\section*{Solution key: curvature and surface energy of a sintering neck}

\subsection*{Problem}

Two equal spherical particles of a model wiring metal sinter together in a contact layer. They touch at one point, with their centres still two sphere radii $2R$ apart. Around the contact lies a neck with rotational symmetry about the line of centres. Its waist has radius $x$, and its meridian is a circular arc of radius $\rho$ that joins both spheres tangentially. The surface energy $\gamma$ per area is isotropic and constant, and the metal is incompressible.

A small patch at the waist, over which the curvatures count as constant, is displaced along its normals by $t=\pm$4 nm, outward being positive. Let $q_\pm$ be the displaced area divided by the original area. The chemical potential at the waist, relative to a flat face, is $\Delta\mu$ per atom. The following data were made for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Standard uncertainty\\ \hline
$q_+$ & 0.662 & 0.003\\
$q_-$ & 1.258 & 0.003\\
$\Delta\mu$ & −8.4 meV & 0.2 meV
\end{tabular}
\end{center}

The errors are independent, and $t$ is free of error. The atomic volume is an assumed parameter of the model, $\Omega=$ 0.012 nm$^3$, also taken without error. Find $x$, $\rho$, $R$, $\gamma$ and the pressure jump at the waist, with their uncertainties.

\subsection*{(a) Area of a parallel surface (4 marks)}

Let $\mathbf n$ be the unit normal pointing out of the metal. Choose surface coordinates $u,v$ whose lines at the point considered follow the principal directions. With curvatures counted positive for a metal sphere,
\begin{equation}
\mathbf n_u=k_1\mathbf r_u,\qquad \mathbf n_v=k_2\mathbf r_v .
\end{equation}
The displaced surface $\mathbf r+t\mathbf n$ has tangent vectors $(1+k_1t)\mathbf r_u$ and $(1+k_2t)\mathbf r_v$. While both factors are positive, the cross product gives
\begin{equation}
\frac{dA_t}{dA}=(1+k_1t)(1+k_2t)=1+2Ht+Kt^2,
\end{equation}
where $H=(k_1+k_2)/2$ and $K=k_1k_2$. If $\mathbf n$ is continued unchanged along each normal line, its normal derivative vanishes, so the two tangential derivatives give $\nabla\cdot\mathbf n=k_1+k_2=2H$ on the surface.

At the waist the normal is radial, so the circle of radius $x$ contributes $k_1=1/x$. The meridian curves the opposite way and contributes $k_2=-1/\rho$. Hence
\begin{equation}
2H=\frac1x-\frac1\rho,\qquad K=-\frac{1}{x\rho}.
\end{equation}

\subsection*{(b) First variation, pressure and chemical potential (5 marks)}

Now displace the surface by $\varepsilon f(u,v)\,\mathbf n$, with $f\ge0$ smooth and nonzero only near the waist. The tangent vectors gain the terms $\varepsilon f_u\mathbf n$ and $\varepsilon f_v\mathbf n$. These add components to the cross product that are perpendicular to $\mathbf n$ and of order $\varepsilon$, so they change its length only at order $\varepsilon^2$. To first order,
\begin{equation}
\delta A=\varepsilon\int 2Hf\,dA,\qquad \delta V=\varepsilon\int f\,dA .
\end{equation}
As the support of $f$ shrinks to the waist point, $\delta A/\delta V\to 2H$.

Let the metal just inside carry an isotropic pressure $p_{\rm in}$, in normal balance with the outside pressure $p_{\rm out}$. Virtual work then requires $(p_{\rm in}-p_{\rm out})\,\delta V=\gamma\,\delta A$, which is the Young--Laplace law
\begin{equation}
\Delta p=p_{\rm in}-p_{\rm out}=2\gamma H=\gamma\,\nabla\cdot\mathbf n .
\end{equation}

Next move $\delta N$ atoms from a flat face to the waist at constant outside pressure. The total volume is unchanged, and the area of the flat face is unchanged to first order because $H=0$ there. With surface energy as the only energy that changes, the cost is $\gamma\,\delta A=2\gamma H\Omega\,\delta N$. Thus
\begin{equation}
\Delta\mu=2\gamma\Omega H .
\end{equation}

\subsection*{(c) Inversion of the data (5 marks)}

Write $S=2H$. The difference and the sum of $q_\pm=1\pm St+Kt^2$ give
\begin{equation}
S=\frac{q_+-q_-}{2t},\qquad K=\frac{q_++q_--2}{2t^2}.
\end{equation}
The values are $S=$ -0.07450 nm$^{-1}$ and $K=$ -0.00250 nm$^{-2}$.

The area ratio $dA_t/dA$ at the waist is plotted against the displacement $t$, with $S$ and $K$ fixed at these values, together with its first-order part $1+St$. The full curve passes through both data points and lies below the straight line for either sign of $t$, because $K<0$. At the two data points the gap is 0.040, and it is this gap that determines $K$.

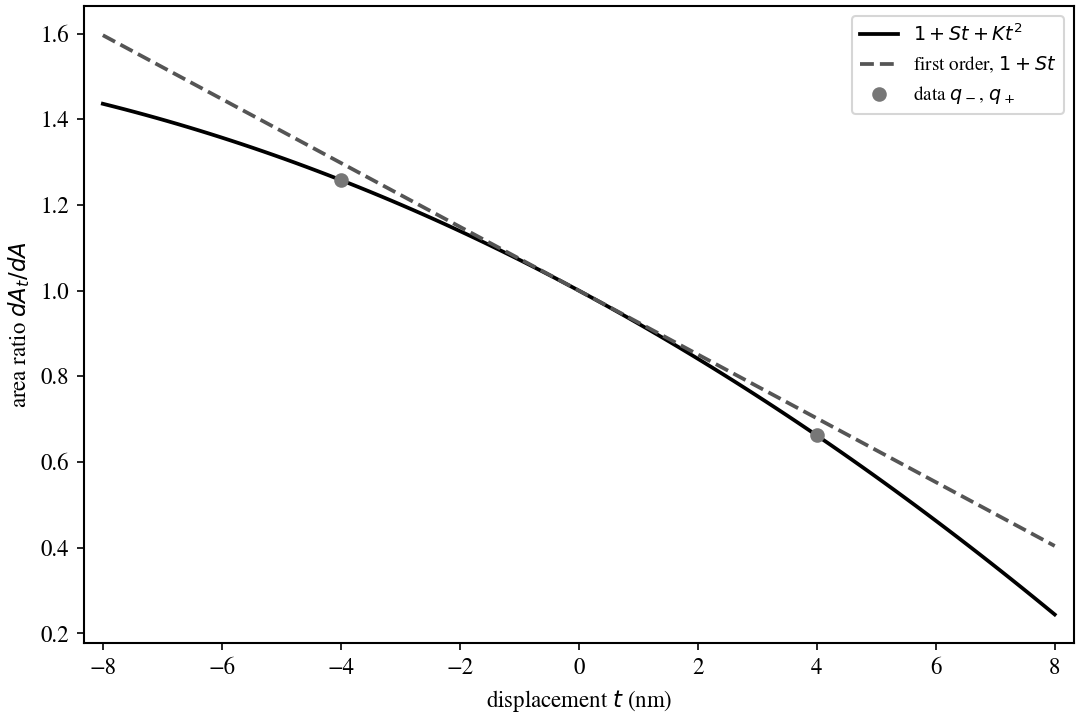

The principal curvatures are the roots of $k^2-Sk+K=0$. Since $K<0$, they have opposite signs, and the positive one belongs to the waist circle:
\begin{equation}
\frac1x=\frac{S+D}{2},\qquad \frac1\rho=\frac{D-S}{2},\qquad D=\sqrt{S^2-4K}=\frac1x+\frac1\rho .
\end{equation}
This yields $x=$ 39.8 nm and $\rho=$ 10.04 nm. Both exceed $|t|$, so the factors in part (a) are positive for both displacements.

The centre of the meridian arc lies at distance $x+\rho$ from the axis, in the plane of contact. Tangency places it at distance $R+\rho$ from each sphere centre, so
\begin{equation}
(R+\rho)^2=R^2+(x+\rho)^2\quad\Rightarrow\quad R=x+\frac{x^2}{2\rho}.
\end{equation}
Hence $R=$ 119 nm. Finally,
\begin{equation}
\gamma=\frac{\Delta\mu}{\Omega S},\qquad \Delta p=\gamma S=\frac{\Delta\mu}{\Omega},
\end{equation}
which give $\gamma=$ 1.51 J\,m$^{-2}$ and $\Delta p=$ −112 MPa.

\subsection*{(d) Propagation of errors (6 marks)}

Errors are carried to first order. Let $s$ be the common uncertainty of $q_+$ and $q_-$. Then
\begin{equation}
s_S=\frac{s}{\sqrt2\,t},\qquad s_K=\frac{s}{\sqrt2\,t^2},
\end{equation}
with $t$ here the positive magnitude. The covariance of $S$ and $K$ is proportional to $s^2-s^2=0$, so their errors are uncorrelated.

Differentiating the quadratic equation gives $dk_1=(k_1\,dS-dK)/D$ and $dk_2=(dK-k_2\,dS)/D$. With $dx=-x^2dk_1$ and $d\rho=\rho^2dk_2$,
\begin{equation}
dx=\frac{-x\,dS+x^2dK}{D},\qquad d\rho=\frac{\rho\,dS+\rho^2dK}{D}.
\end{equation}
Therefore
\begin{equation}
s_x=\frac{x}{D}\sqrt{s_S^2+x^2s_K^2},\qquad
s_\rho=\frac{\rho}{D}\sqrt{s_S^2+\rho^2s_K^2}.
\end{equation}

The errors of $x$ and $\rho$ share the same $dS$ and $dK$, so they must not be added as if independent when $R$ is formed. Inserting them in $dR=(1+x/\rho)\,dx-(x^2/2\rho^2)\,d\rho$ gives
\begin{equation}
dR=\frac1D\left[-\left(x+\frac{3x^2}{2\rho}\right)dS+\left(\frac{x^2}{2}+\frac{x^3}{\rho}\right)dK\right],
\end{equation}
\begin{equation}
s_R=\frac1D\sqrt{\left(x+\frac{3x^2}{2\rho}\right)^2s_S^2+\left(\frac{x^2}{2}+\frac{x^3}{\rho}\right)^2s_K^2}.
\end{equation}

The error of $\Delta\mu$ is independent of that of $S$, so
\begin{equation}
\left(\frac{s_\gamma}{\gamma}\right)^2=\left(\frac{s_\mu}{\Delta\mu}\right)^2+\left(\frac{s_S}{S}\right)^2,\qquad s_p=\frac{s_\mu}{\Omega}.
\end{equation}
The curvature error cancels from $\Delta p$.

\subsection*{Results}

\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard uncertainty\\ \hline
$x$ & 39.8 nm & 1.7 nm\\
$\rho$ & 10.04 nm & 0.12 nm\\
$R$ & 119 nm & 8 nm\\
$\gamma$ & 1.51 J\,m$^{-2}$ & 0.04 J\,m$^{-2}$\\
$\Delta p$ & −112 MPa & 3 MPa
\end{tabular}
\end{center}

Of the three lengths, $R$ has the largest relative uncertainty and $\rho$ the smallest. The negative $\Delta p$ means that the metal at the waist is under tension relative to the outside. On the spheres both curvatures equal $1/R$, so the chemical potential there is $2\gamma\Omega/R>0$ relative to a flat face. At the waist it is negative, and moving atoms from the spheres to the waist therefore lowers the surface energy.